# Three estimates of a skyrmion's radius

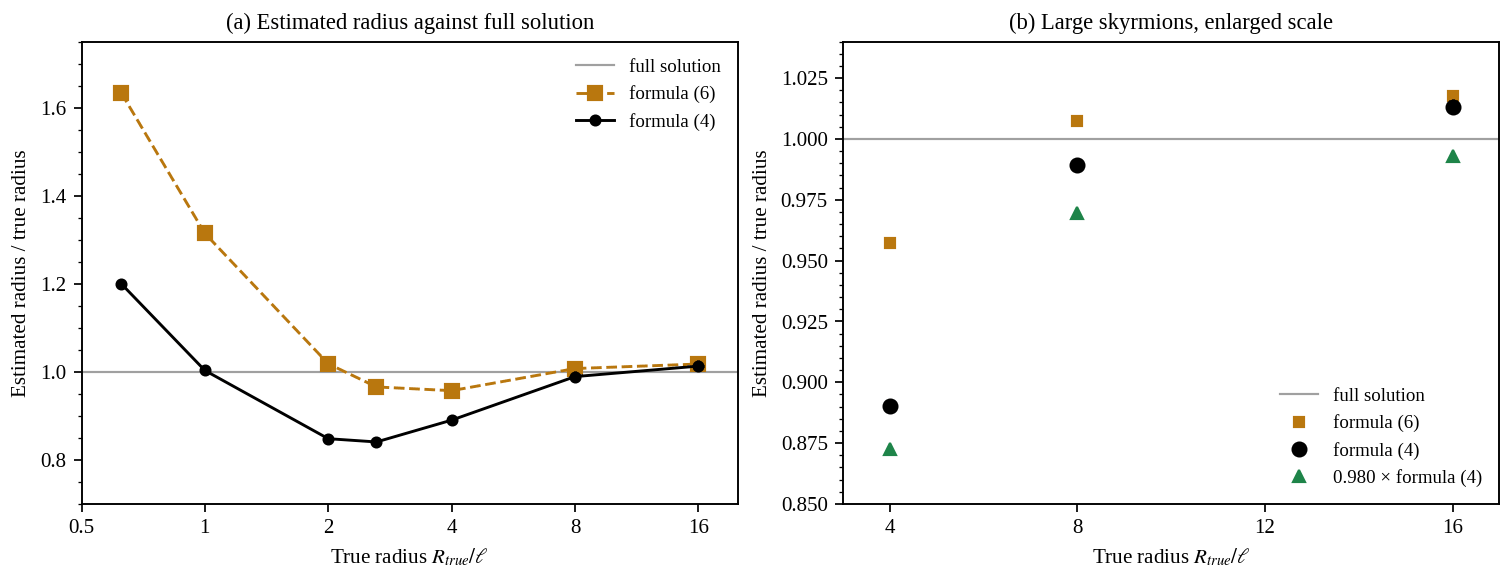

A skyrmion in a thin magnetic film is a disc of reversed magnetization bounded by a circular wall. Let the wall have radius $R$ and width $w$, with $x=R/w$. For exchange stiffness $A$, chiral exchange $D$ and anisotropy $K$, balance under stretching fixes $w=\pi D/(4K)$. For a thin wall of fixed shape, the energy is then proportional to

$$(1-\delta^2)\,x+\frac1x+\frac{\pi^2}{12}\frac1{x^3},\qquad \delta=\frac{\pi D}{4\sqrt{AK}}<1.$$

**Two terms: formula (4).** The first term is the cost of wall length and pulls inward. The second is the cost of turning the magnetization around the circle and pushes outward. They balance at $x=1/\sqrt{1-\delta^2}$.

**Three terms: formula (6).** The wall's inner side turns on a tighter circle, which adds outward push. Orange therefore lies above black everywhere. The relative correction should fade as $1/R^2$, a factor of four per doubling. In panel (b), the orange–black gap shrinks from about 0.07 at $R_{true}/\ell=4$ to 0.02 at 8, close to that rule ($\ell=\sqrt{A/K}$).

**A reshaped wall: the green triangles.** The gap closes, but above the grey line, the numerical solution of the same continuum model. Both formulas keep the straight wall's shape. A bent wall relaxes, cutting the $1/x$ cost by about 4%. Since the equilibrium radius varies as the square root of that cost, it shrinks by 2%: hence the factor 0.980.

**Choosing.** At each radius in panel (b), find the marker nearest the grey line. The winner changes once, where the error from bending the shape overtakes the error from cutting off the series. That last win belongs to the local model: in a real film, the nonlocal stray field matters far more for such large skyrmions.

Black wins at the left end of panel (a), but its near-perfect point there is a crossing between over- and underestimates. With $R$ no longer much larger than $w$, the expansion has lost its basis, and only the full solution can be trusted.